\section*{Why do the last sharp rotational levels rise with $J$ instead of stopping at the dissociation limit?}

\textbf{Question.} I am working with a model of the $a\,{}^1\Pi_g$ state of N$_2$. The atomic mass is that of ${}^{14}$N, $m_{\mathrm N}=14.003$ amu. The other constants are assumed, round numbers, so any answer belongs to the model and not to the real molecule. With energies as wavenumbers measured from the minimum of the bound curve, and with $X=J(J+1)$, the levels are
\begin{equation}
T_v(X)=\omega_e\left(v+\tfrac12\right)-\omega_e x_e\left(v+\tfrac12\right)^2+\left[B_e-\alpha_e\left(v+\tfrac12\right)\right]X-\frac{4B_e^3}{\omega_e^2}X^2 .
\label{levels}
\end{equation}
The assumed constants are $\omega_e=1700\ \mathrm{cm^{-1}}$, $\omega_e x_e=14\ \mathrm{cm^{-1}}$, $B_e=1.6\ \mathrm{cm^{-1}}$ and $\alpha_e=0.018\ \mathrm{cm^{-1}}$. $\Lambda$-doubling is left out. The bound curve is a Morse curve with the same $\omega_e$, $\omega_e x_e$ and $B_e$.

A second singlet state crosses the outer limb of this curve at a radius $R_c$. Beyond $R_c$ its energy falls steadily to a dissociation limit at an assumed $D_0=9500\ \mathrm{cm^{-1}}$. My invented line widths say the following.

\begin{itemize}
\item At $J=1$, the level $v=6$ is sharp and $v=7$ is broad.
\item In $v=6$, the last sharp level is $J=31$ and the first broad one is $J=32$.
\item In $v=5$, the last sharp level is $J=71$ and the first broad one is $J=72$.
\end{itemize}

I expected every series to stop at $D_0$. Instead the stopping energy climbs with $J$. Does the crossing point move as the molecule rotates? Where is the crossing, and how far above $D_0$ does it lie? And if the crossing were below the limit of the second state, would the plot of stopping energy against $J(J+1)$ be flat? For that last case, take the same $R_c$ and bound curve, put the crossing an assumed $\Delta=1500\ \mathrm{cm^{-1}}$ below the limit, and give the second state an assumed tail $-C_6/R^6$ with $C_6=120000\ \mathrm{cm^{-1}\,\text{\AA}^6}$.

\bigskip
\textbf{Answer.} The crossing radius stays fixed, while the energy at the crossing rises linearly with $J(J+1)$. Your readings place it at $R_c\approx 1.48$ \AA{} and about $1340\ \mathrm{cm^{-1}}$ above $D_0$. If the crossing lay below the limit, the plot would start almost flat and then turn onto the steep line.

\subsection*{1. What rotation does to the two curves}

In a singlet state the rotation of the nuclei carries the angular momentum $\mathbf J-\mathbf L$, which is perpendicular to the molecular axis $z$. Its square is
\begin{equation}
(\mathbf J-\mathbf L)^2=J_x^2+J_y^2+L_x^2+L_y^2-2(J_xL_x+J_yL_y).
\end{equation}
The operators $L_x$ and $L_y$ change $\Lambda$ by one unit, so the last term has no diagonal element in a state of given $\Lambda$. The first two terms give $\hbar^2[J(J+1)-\Lambda^2]$. State $i$, with electronic energy $U_i(R)$, therefore has the effective curve
\begin{equation}
V_i(R,X)=U_i(R)+B(R)\left[X-\Lambda_i^2+\ell_i(R)\right],
\qquad \ell_i=\frac{\langle L_x^2+L_y^2\rangle_i}{\hbar^2}.
\end{equation}
Here $B(R)$ is the rotational energy factor $\hbar^2/2\mu R^2$ divided by $hc$:
\begin{equation}
B(R)=\frac{\hbar}{4\pi c\mu R^2}\equiv\frac{\beta}{R^2}.
\end{equation}
The whole rotational term need not be the same in both states, because $\Lambda_i$ and $\ell_i$ can differ. Those parts do not contain $J$, however, and can be absorbed into rotationless curves $V_i(R)$. This leaves
\begin{equation}
V_i(R,X)=V_i(R)+B(R)\,X .
\label{eff}
\end{equation}
The difference $V_1(R,X)-V_2(R,X)$ does not depend on $X$. The two curves thus cross at the same $R_c$ for every $J$, at the energy
\begin{equation}
E_c(X)=E_c(0)+B(R_c)\,X .
\label{cross}
\end{equation}

\subsection*{2. When a level can dissociate}

I treat the nuclear motion classically, ignore tunnelling, and take the coupling at $R_c$ to be nonzero for every level that reaches it. A level then becomes broad when two conditions hold: it reaches $R_c$ on curve 1, and it can escape to infinity on curve 2. Since the curves are equal at $R_c$, both conditions are contained in
\begin{equation}
E_{\mathrm{on}}(X)=\max_{R\ge R_c}\left[V_2(R)+B(R)X\right],
\label{onset}
\end{equation}
provided that curve 1 has no barrier inside $R_c$. Section 4 checks this proviso.

In your model $V_2(R)\le V_2(R_c)$ for all $R\ge R_c$. In the same range $B(R)\le B(R_c)$. Both terms of \eqref{onset} are therefore largest at $R_c$, and
\begin{equation}
E_{\mathrm{on}}(X)=E_c(0)+B(R_c)X .
\label{line}
\end{equation}
This is the breaking-off curve. Its slope gives $R_c$ and its intercept gives the rotationless crossing energy.

\subsection*{3. Numbers from your readings}

The reduced mass is $\mu=m_{\mathrm N}/2=7.0015$ amu, so
\begin{equation}
\beta=\frac{\hbar}{4\pi c\mu}=2.4077\ \mathrm{cm^{-1}\,\text{\AA}^2}.
\end{equation}
Equation \eqref{levels} gives the energies of the four levels that enclose the onset:

\begin{center}
\begin{tabular}{ccccc}
$v$ & $J$ & $X$ & $T_v(X)/\mathrm{cm^{-1}}$ & level\\ \hline
6 & 31 & 992 & 11924.1 & sharp\\
6 & 32 & 1056 & 12018.2 & broad\\
5 & 71 & 5112 & 16451.5 & sharp\\
5 & 72 & 5256 & 16659.1 & broad
\end{tabular}
\end{center}

Call the rows $a$, $b$, $c$, $d$ from top to bottom. The line \eqref{line} must pass above the sharp levels $a$ and $c$ and below the broad levels $b$ and $d$. Comparing $a$ with $d$ gives an upper bound on the slope, and comparing $b$ with $c$ gives a lower one:
\begin{equation}
\frac{T_c-T_b}{X_c-X_b}<B(R_c)<\frac{T_d-T_a}{X_d-X_a}.
\end{equation}
In numbers,
\begin{equation}
1.093\ \mathrm{cm^{-1}}<B(R_c)<1.110\ \mathrm{cm^{-1}}.
\end{equation}
Because $R_c=\sqrt{\beta/B(R_c)}$, the larger slope belongs to the smaller radius:
\begin{equation}
1.472\ \text{\AA}<R_c<1.484\ \text{\AA}.
\end{equation}

For a central estimate, draw the line through the midpoint of $a$ and $b$ and the midpoint of $c$ and $d$:
\begin{equation}
B(R_c)=\frac{(T_c+T_d)-(T_a+T_b)}{(X_c+X_d)-(X_a+X_b)}=1.102\ \mathrm{cm^{-1}},
\end{equation}
\begin{equation}
R_c=\sqrt{\frac{2.4077\ \mathrm{cm^{-1}\,\text{\AA}^2}}{1.102\ \mathrm{cm^{-1}}}}=1.478\ \text{\AA}.
\end{equation}
The intercept follows from the first midpoint:
\begin{equation}
E_c(0)=\frac{T_a+T_b}{2}-B(R_c)\frac{X_a+X_b}{2}=10842.7\ \mathrm{cm^{-1}}.
\end{equation}
Its bounds come from $E_c(0)>T_a-B(R_c)X_a$ with the largest slope and $E_c(0)<T_b-B(R_c)X_b$ with the smallest slope:
\begin{equation}
10822.5\ \mathrm{cm^{-1}}<E_c(0)<10864.0\ \mathrm{cm^{-1}}.
\end{equation}
The whole interval lies above $D_0$. The central value gives
\begin{equation}
E_c(0)-D_0=1342.7\ \mathrm{cm^{-1}}.
\end{equation}
This is why your series do not stop at $D_0$. A level between $D_0$ and the crossing has enough energy for the separated atoms, but it cannot reach the radius at which it could change curves.

\subsection*{4. Three checks}

\textbf{The lowest rotational levels.} At $J=1$, where $X=2$, the onset is $10844.9\ \mathrm{cm^{-1}}$. The $v=6$ level at $10461.5\ \mathrm{cm^{-1}}$ lies below it and the $v=7$ level at $11965.4\ \mathrm{cm^{-1}}$ lies above it. This agrees with your first reading, which the fit did not use.

\textbf{The bound curve itself.} The crossing must lie on the Morse curve
\begin{equation}
V_1(R)=D_M\left[1-e^{-a_M(R-R_e)}\right]^2,
\end{equation}
whose parameters are
\begin{equation}
D_M=\frac{\omega_e^2}{4\omega_e x_e},\qquad
a_M=\sqrt{\frac{\omega_e x_e}{\beta}},\qquad
R_e=\sqrt{\frac{\beta}{B_e}} .
\end{equation}
They give $a_M=2.411\ \text{\AA}^{-1}$ and $R_e=1.227$ \AA. Solving $V_1(R)=E_c(0)$ on the outer limb yields
\begin{equation}
R=R_e-\frac{1}{a_M}\ln\left(1-\sqrt{\frac{E_c(0)}{D_M}}\right)=1.481\ \text{\AA},
\end{equation}
which falls inside the interval for $R_c$ found from the slope.

\textbf{No barrier inside $R_c$.} The slope $V_1'(R)$ grows from zero at $R_e$ up to $R_e+(\ln 2)/a_M=1.514$ \AA, which is beyond the whole interval for $R_c$. Over the same range the outward centrifugal force $2\beta X/R^3$ shrinks. The slope of the effective curve therefore increases steadily from a negative value at $R_e$. At the lower bound on $R_c$ and at $J=72$, the centrifugal force is $12.9$ per cent of the restoring force, so the effective slope is already positive. Between $R_e$ and $R_c$ the effective curve thus has one minimum followed by a rise to $R_c$, and no barrier.

\subsection*{5. If the crossing lay below the limit}

Now the limit of state 2 is at $E_c(0)+\Delta$. A molecule that changes curves at $R_c$ still has to climb out along curve 2. I assume that the effective curve 2 has a single maximum beyond $R_c$, in the region where the tail $-C_6/R^6$ holds. Measured from the limit, the effective energy there is
\begin{equation}
W(R)=\frac{\beta X}{R^2}-\frac{C_6}{R^6}.
\end{equation}
Setting $W'(R)=0$ gives $2\beta X/R^3=6C_6/R^7$. The maximum is at $R_b$ and has the height $W_b$:
\begin{equation}
R_b=\left(\frac{3C_6}{\beta X}\right)^{1/4},\qquad
W_b=\frac{2}{3}\,\frac{(\beta X)^{3/2}}{\sqrt{3C_6}} .
\label{barrier}
\end{equation}
The slope of this branch is
\begin{equation}
\frac{dW_b}{dX}=\frac{\beta}{R_b^2}=B(R_b),
\end{equation}
which vanishes as $X\to0$. The plot does start horizontally at the limit.

The crossing energy, measured from the same limit, is $-\Delta+B(R_c)X$. By \eqref{onset} the onset is whichever is higher:
\begin{equation}
E_{\mathrm{on}}-E_{\mathrm{limit}}=\max\left[W_b(X),\,-\Delta+B(R_c)X\right].
\label{two}
\end{equation}
With the central values of $R_c$ and $B(R_c)$ this gives:

\begin{center}
\begin{tabular}{cccc}
$J$ & $W_b/\mathrm{cm^{-1}}$ & $[-\Delta+B(R_c)X]/\mathrm{cm^{-1}}$ & onset set by\\ \hline
10 & 4.8 & -1378.8 & tail\\
30 & 117.7 & -475.2 & tail\\
39 & 255.8 & 219.1 & tail\\
40 & 275.7 & 307.2 & crossing\\
50 & 534.5 & 1310.0 & crossing
\end{tabular}
\end{center}

The two branches meet at $J=39.5$, taking $J$ as continuous. At $J=39$ the tail branch has the slope $B(R_b)=0.246\ \mathrm{cm^{-1}}$, compared with $1.10\ \mathrm{cm^{-1}}$ for the crossing line. Once the crossing line is higher it stays higher for as long as $R_b>R_c$, because then $B(R_c)>B(R_b)$.

You would see the change directly in your series. In $v=6$ the last sharp level would move from $J=31$ to $J=37$, since the tail barrier now controls the onset. In $v=5$ the break would stay between $J=71$ and $J=72$, where the crossing line is the higher branch.

A straight line of slope $B(R_c)$ at high $J$ therefore does not prove by itself that the crossing lies above the limit. What settles it is the intercept: extrapolated to $X=0$, the line lands above the limit in your original model and below it in this second one.

The two crossing lines run parallel, one starting above the limit and the other below it; in the second model the onset follows the nearly flat start of the tail barrier until the steep line overtakes it. The energies are plotted against $X=J(J+1)$, each measured from the limit of state 2 in its own model, with $R_c=1.478$ \AA{} in both. The crossing at $X=0$ lies $1342.7\ \mathrm{cm^{-1}}$ above the limit in the original model and $\Delta=1500\ \mathrm{cm^{-1}}$ below it in the second, where $C_6=120000\ \mathrm{cm^{-1}\,\text{\AA}^6}$.

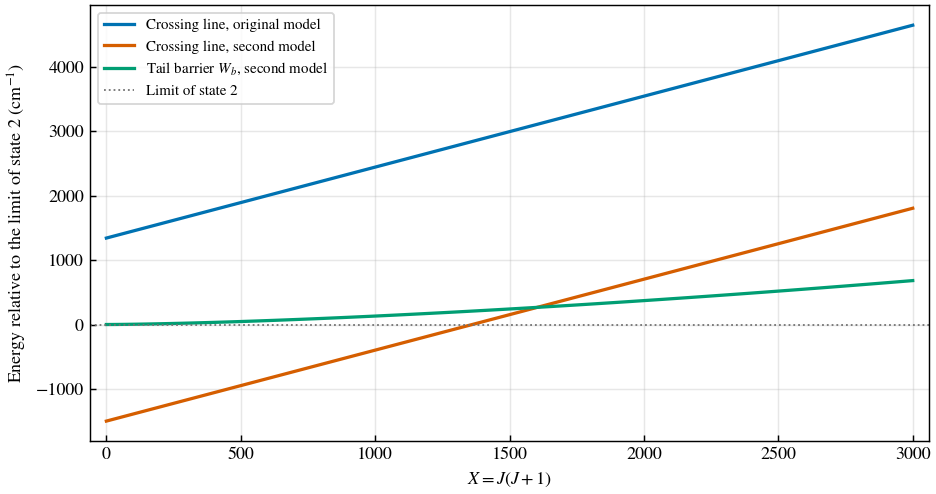

